Dear colleague,

For large $l$ the Legendre polynomial $P_l(\cos\theta)$ is, away from the poles, a cosine wave in $\theta$ under an envelope proportional to $(\sin\theta)^{-1/2}$. I derive this here with an error bound that you can evaluate at any angle. From it I obtain the zeros and the local mean of $P_l^2$, and I apply the results to a whispering-gallery field of a calcium fluoride sphere.

## Premises

Let $l\ge1$ be an integer, let $0<\theta<\pi$ be the polar angle in radians, and write $\nu=l+\tfrac12$. A prime means $d/d\theta$. I define the polynomials by

$$(1-2xt+t^2)^{-1/2}=\sum_{l=0}^{\infty}P_l(x)\,t^l ,\tag{1}$$

so that $P_l(1)=1$. I use four of their standard properties. The polynomial $P_l$ has parity $(-1)^l$. It has $l$ simple zeros in $-1<x<1$. Its norm is $\int_0^\pi P_l^2\sin\theta\,d\theta=1/\nu$. Finally, $y=P_l(\cos\theta)$ obeys Legendre's equation,

$$y''+\cot\theta\,y'+l(l+1)\,y=0 .\tag{2}$$

## Step 1. Reduction to an oscillator

Put $u=\sqrt{\sin\theta}\;y$. Differentiating $y=u/\sqrt{\sin\theta}$ gives

$$y'=\frac{u'-\tfrac12\cot\theta\,u}{\sqrt{\sin\theta}},\qquad y''=\frac{u''-\cot\theta\,u'+\left(\tfrac14\cot^2\theta+\tfrac12\sin^{-2}\theta\right)u}{\sqrt{\sin\theta}} .$$

The terms in $u'$ cancel in (2). With $\cot^2\theta=\sin^{-2}\theta-1$ and $l(l+1)+\tfrac14=\nu^2$, what remains is

$$u''+(\nu^2+q)\,u=0,\qquad q(\theta)=\frac{1}{4\sin^2\theta}.\tag{3}$$

This is an oscillator of wave number $\nu$ with a perturbation $q$ that does not depend on $l$. The ratio $q/\nu^2=(2\nu\sin\theta)^{-2}$ identifies $\nu\sin\theta$ as the large parameter.

## Step 2. Amplitude and phase

Introduce polar coordinates in the plane of $u$ and $-u'/\nu$:

$$u=A\cos\psi,\qquad u'=-\nu A\sin\psi .\tag{4}$$

If $u$ and $u'$ vanished together, uniqueness for (3) would force $u$ to vanish identically. Hence $A>0$ throughout, and $\psi$ is a smooth function once its value is chosen at one point.

The derivative of the first relation in (4) must equal the second, and the derivative of the second must satisfy (3). These two conditions read

$$A'\cos\psi-A(\psi'-\nu)\sin\psi=0,$$

$$A'\sin\psi+A(\psi'-\nu)\cos\psi=\frac{q}{\nu}A\cos\psi .$$

Solving them for the derivatives, we get

$$\frac{A'}{A}=\frac q\nu\sin\psi\cos\psi,\qquad \psi'=\nu+\frac q\nu\cos^2\psi .\tag{5}$$

No term has been dropped. I shall integrate these equations from the equator, where (1) supplies the starting values.

## Step 3. Starting values at the equator

At $x=0$ the left side of (1) is $(1+t^2)^{-1/2}$, and its $x$-derivative is $t(1+t^2)^{-3/2}$. Expand both by the binomial theorem, and note that $u=P_l$ and $u'=-dP_l/dx$ at $\theta=\pi/2$. The equatorial values are then

$$u=(-1)^{l/2}\frac{(l-1)!!}{l!!},\quad u'=0\qquad(l\text{ even}),$$

$$u=0,\quad u'=-(-1)^{(l-1)/2}\frac{l!!}{(l-1)!!}\qquad(l\text{ odd}),$$

with $0!!=1$. Both cases agree with (4) if we choose

$$\psi(\pi/2)=\frac{l\pi}{2}=\nu\,\frac\pi2-\frac\pi4 .\tag{6}$$

This fixes the phase constant $-\pi/4$ of the final formula.

For the amplitude $A_0=A(\pi/2)$ I use the Wallis integrals $W_l=\int_0^{\pi/2}\sin^l t\,dt$. Integration by parts gives $W_{l+2}=W_l\,(l+1)/(l+2)$, starting from $W_0=\pi/2$ and $W_1=1$. Thus $W_l$ equals $(l-1)!!/l!!$ for odd $l$, and $\pi/2$ times that ratio for even $l$. It follows that $A_0=2W_l/\pi$ for even $l$ and $A_0=1/(\nu W_l)$ for odd $l$. In one formula,

$$A_0=\sqrt{\frac{2}{\pi\nu}}\;g_l^{\pm1},\qquad g_l=W_l\sqrt{\frac{2\nu}{\pi}},$$

with the upper sign for even $l$.

The recurrence also gives $lW_lW_{l-1}=\pi/2$. Since $W_l$ decreases with $l$, this implies

$$\frac{\pi}{2(l+1)}<W_l^2<\frac{\pi}{2l},$$

so $g_l\to1$ as $l\to\infty$. To find how fast, apply the recurrence once more:

$$\frac{g_{l+2}^2}{g_l^2}=\frac{(\nu+\frac12)^2(\nu+2)}{\nu(\nu+\frac32)^2}=1+\frac{1}{2\nu(\nu+\frac32)^2}.$$

Taking the logarithm and using $\ln(1+w)<w$ for $w>0$, we have

$$0<2\ln\frac{g_{l+2}}{g_l}<\frac{1}{2\nu(\nu+\frac32)^2}<\frac18\left[\frac1{\nu^2}-\frac1{(\nu+2)^2}\right].$$

The last inequality holds because its two sides differ by the positive quantity $(5\nu+9)/[8\nu^2(\nu+2)^2(\nu+\frac32)^2]$. Sum over $l,\,l+2,\,l+4,\dots$ Both the logarithms and the brackets telescope, leaving $0<-\ln g_l<1/(16\nu^2)$. For either parity, therefore,

$$A_0=\sqrt{\frac{2}{\pi\nu}}\;e^{s},\qquad |s|<\frac{1}{16\nu^2}.\tag{7}$$

## Step 4. The asymptotic form and its error

Define the unperturbed phase $\Phi=\nu\theta-\pi/4$ and the phase defect $\delta=\psi-\Phi$. Combine the changes of amplitude and phase in the complex function

$$z=\ln(A/A_0)+i\delta .$$

By (6), $z$ vanishes at the equator. By (5),

$$z'=\frac q\nu\cos\psi\,(\sin\psi+i\cos\psi),$$

whose modulus is at most $q/\nu$. Since $-\tfrac14\cot\theta$ is an antiderivative of $q$, integration from the equator gives

$$|z(\theta)|\le\frac{|\cot\theta|}{4\nu}.\tag{8}$$

Equations (4) and (7) now combine into

$$u=\sqrt{\frac{2}{\pi\nu}}\;\mathrm{Re}\left[e^{i\Phi}e^{s+z}\right].$$

Split $e^{s+z}$ into $1$ and $e^{s+z}-1$. The exponential series shows that $|e^w-1|\le e^{|w|}-1$ for complex $w$. Dividing by $\sqrt{\sin\theta}$, we arrive at

$$P_l(\cos\theta)=\sqrt{\frac{2}{\pi\nu\sin\theta}}\left[\cos\left(\nu\theta-\frac\pi4\right)+R\right],\tag{9}$$

$$|R|\le e^{\eta}-1,\qquad \eta=\frac{|\cot\theta|}{4\nu}+\frac{1}{16\nu^2}.\tag{10}$$

This holds for every $l\ge1$ and $0<\theta<\pi$. The remainder $R$ is the error measured in units of the envelope, so you can use the bound at the zeros of $P_l$ as well.

To put $l$ in place of $\nu$ in the envelope, suppose that $l\sin\theta\ge1$. Then $\eta\le5/(16\,l\sin\theta)\le\tfrac5{16}$, and so

$$|R|\le\eta e^\eta\le\frac{5\,e^{5/16}}{16\,l\sin\theta}.$$

The change of envelope is controlled by $0<1-\sqrt{l/\nu}<1/(4l)$. The two errors together are at most

$$\sqrt{\frac2\pi}\left(\frac14+\frac5{16}e^{5/16}\right)(l\sin\theta)^{-3/2},$$

and the constant in front is 0.540. We have obtained the **Laplace–Darboux formula**

$$P_l(\cos\theta)=\sqrt{\frac{2}{\pi l\sin\theta}}\,\cos\left[\left(l+\tfrac12\right)\theta-\frac\pi4\right]+O\!\left((l\sin\theta)^{-3/2}\right).\tag{11}$$

The error is small compared with the envelope when $l\sin\theta\gg1$. It is $O(l^{-3/2})$ uniformly on any fixed interval $\theta_0\le\theta\le\pi-\theta_0$ with $\theta_0>0$. You must keep the half in the phase: dropping it would shift the phase by $\theta/2$, which does not decrease with $l$.

## Step 5. The zeros

Because $A>0$, the zeros lie where $\psi$ is an odd multiple of $\pi/2$. By (5), $\psi$ increases strictly, so it advances by $\pi$ from one zero to the next. Number the zeros $\theta_1<\dots<\theta_l$. Parity places them symmetrically about the equator, where $\psi=l\pi/2$, and this forces $\psi(\theta_j)=(j-\tfrac12)\pi$. Inserting $\psi=\Phi+\delta$ and using (8), we find

$$\theta_j=\frac{(j-\frac14)\pi}{\nu}-\frac{\delta(\theta_j)}{\nu},\qquad \left|\frac{\delta(\theta_j)}{\nu}\right|\le\frac{|\cot\theta_j|}{4\nu^2}.\tag{12}$$

Since $\delta'\ge0$ and $\delta(\pi/2)=0$, the correction moves each zero off the equator towards it.

Call the interval between $\theta_j$ and $\theta_{j+1}$ a lobe. Let $\Delta$ be its width and $\theta_*$ its end farther from the equator, where $q$ and $|\cot\theta|$ take their largest values on the lobe. Equation (5) confines $\psi'$ there to

$$\nu\le\psi'\le\nu(1+\kappa),\qquad \kappa=\frac{1}{4\nu^2\sin^2\theta_*}.$$

The integral of $\psi'$ across the lobe is $\pi$, and hence

$$\frac{\pi}{\nu(1+\kappa)}\le\Delta\le\frac\pi\nu .\tag{13}$$

The zeros are thus spaced by $\pi/(l+\tfrac12)$, with a relative deficit of at most $\kappa/(1+\kappa)$. This is of second order in $1/(\nu\sin\theta_*)$.

## Step 6. The local mean of the square

By the local mean I understand the average over one lobe with the solid-angle weight $\sin\theta\,d\theta$:

$$\langle P_l^2\rangle=\frac{\int P_l^2\sin\theta\,d\theta}{\int\sin\theta\,d\theta}=\frac{J}{\Delta\sin\bar\theta},\qquad J=\int_{\theta_j}^{\theta_{j+1}}u^2\,d\theta .$$

Here $\sin\bar\theta$ is the average of $\sin\theta$ over the width $\Delta$. By the mean value theorem, $\bar\theta$ can be taken inside the lobe.

Use $\psi$ as the integration variable, so that $J=\int A^2\cos^2\psi\,d\psi/\psi'$. The integral of $\cos^2\psi$ over a range $\pi$ is $\pi/2$. By (7) and (8), $\pi\nu A^2/2$ lies between $e^{-2\eta_*}$ and $e^{2\eta_*}$, where $\eta_*=\eta(\theta_*)$. With the bounds on $\psi'$, this gives

$$\frac{e^{-2\eta_*}}{1+\kappa}\le\nu^2J\le e^{2\eta_*}.\tag{14}$$

Dividing by $\Delta$ and using (13), we get

$$\frac{e^{-2\eta_*}}{1+\kappa}\le\pi\nu\sin\bar\theta\,\langle P_l^2\rangle\le(1+\kappa)\,e^{2\eta_*}.$$

For $l\sin\theta_*\gg1$ both bounds approach $1$, and so

$$\langle P_l^2\rangle\simeq\frac{1}{\pi\nu\sin\bar\theta}\simeq\frac{1}{\pi l\sin\bar\theta},\tag{15}$$

each form having a relative error $O(1/(l\sin\theta_*))$. The full norm is $1/\nu$, so a lobe holds the fraction $\nu J$ of it. By (14) this fraction is $1/\nu$ to the same accuracy, whatever the latitude: the growth of $\langle P_l^2\rangle$ towards the poles compensates the shrinking circumference of the lobes.

## Illustration: a calcium fluoride sphere

Take a sphere of radius $a=$ 50 µm in vacuum, and the order $l=$ 300. I model it as homogeneous, isotropic, nonmagnetic and lossless. For its relative permittivity I use the compiled high-frequency dielectric constant of CaF₂ at room temperature, 2.045 (Kaiser 1962), and I assume this value at all wavelengths considered. The model's refractive index, the square root of this value, is $n=$ 1.430.

Consider an axisymmetric transverse magnetic field driven at a real frequency $\omega$, with time factor $e^{-i\omega t}$ and vacuum wave number $k=\omega/c=2\pi/\lambda$. Its magnetic field is azimuthal,

$$H_\varphi=\frac{F(r)}{r}\,\frac{dP_l(\cos\theta)}{d\theta}.$$

Let $\varepsilon=n^2$ inside and $\varepsilon=1$ outside. In each region, the vector Helmholtz equation and the radial component of the Ampère–Maxwell law in SI units reduce, with the help of (2), to

$$\frac{d^2F}{dr^2}+\left[\varepsilon k^2-\frac{l(l+1)}{r^2}\right]F=0,\qquad E_r=\frac{l(l+1)\,F(r)}{i\omega\varepsilon_0\varepsilon\,r^2}\,P_l(\cos\theta).$$

The interface conditions, continuity of $F$ and of $\varepsilon^{-1}dF/dr$, do not involve $\theta$. The radial electric field at the surface therefore follows $P_l(\cos\theta)$, on or off resonance.

By the whispering-gallery regime I mean that the bracket is positive just inside the surface and negative just outside, so that the field is oscillatory on one side and evanescent on the other. This requires $ka<\sqrt{l(l+1)}<nka$. In the model it corresponds to vacuum wavelengths between 1045 and 1495 nm.

The first table compares the polynomial with the leading term of (9). At each angle the remainder respects (10).

| $\theta$ (rad) | $\nu\sin\theta$ | $P_l(\cos\theta)$ | Leading term | $R$ | Bound on $\lvert R\rvert$ |
|---|---|---|---|---|---|
| 0.02 | 6.01 | 0.153408 | 0.159518 | −0.019 | 0.042 |
| 0.1 | 30.0 | -0.080395 | -0.079897 | −0.0034 | 0.0083 |
| 0.5 | 144 | 0.015684 | 0.015733 | −7.4 × 10⁻⁴ | 0.0015 |
| 1.2 | 280 | -0.004858 | -0.004866 | 1.6 × 10⁻⁴ | 3.2 × 10⁻⁴ |

If you need the leading term of (9) to give the radial electric field at the surface to within 1 % of its envelope, (10) guarantees it outside two polar caps of angular radius 0.0834 rad. The region so covered is 99.65 % of the surface.

The swings of the remainder $R$ die away from the pole in step with the bound (10), and reach about half of it. The figure shows $R$ between the limits $\pm(e^\eta-1)$ as a function of $\theta$ for $l=$ 300. The upper limit crosses the tolerance of 1 % at the edge of the cap, $\theta=$ 0.0834 rad, and you can see that $R$ itself is within the tolerance somewhat closer to the pole.

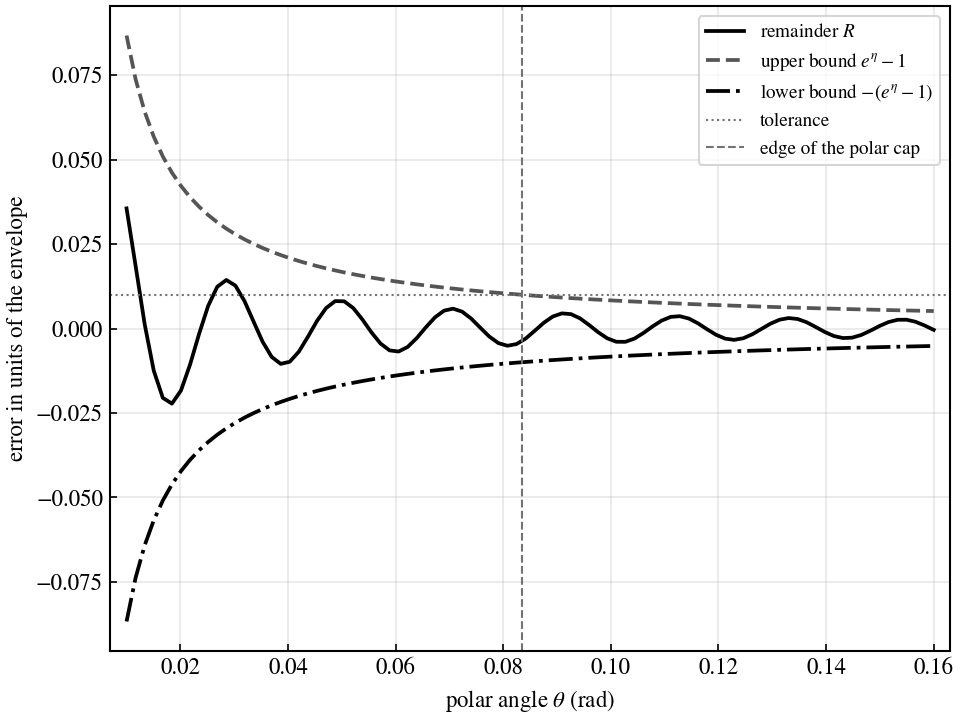

The radial field vanishes on $l$ circles of latitude, whose spacing along a meridian is close to $\pi a/\nu=$ 522.7 nm. The second table gives their distance from the pole, measured along the surface, from the first term of (12). It also gives the shift of the polynomial's zero from that position towards the equator, and the bound on this shift.

| $j$ | Predicted distance (µm) | Shift (nm) | Bound (nm) |
|---|---|---|---|
| 1 | 0.3920 | 8.09 | 17.3 |
| 5 | 2.483 | 1.39 | 2.78 |
| 50 | 26.01 | 0.121 | 0.242 |

Finally, take the lobe that begins at the zero $j=$ 50. Its width falls short of $\pi/\nu$ by the fraction 5.5 × 10⁻⁶, within the limit 1.1 × 10⁻⁵ set by (13). Numerical integration of the polynomial gives $\langle P_l^2\rangle=$ 0.00211215, while the first form of (15) gives 0.00211216. This lobe carries 0.33278 % of the surface integral of $|E_r|^2$, against the predicted share $1/\nu$ of 0.33278 %.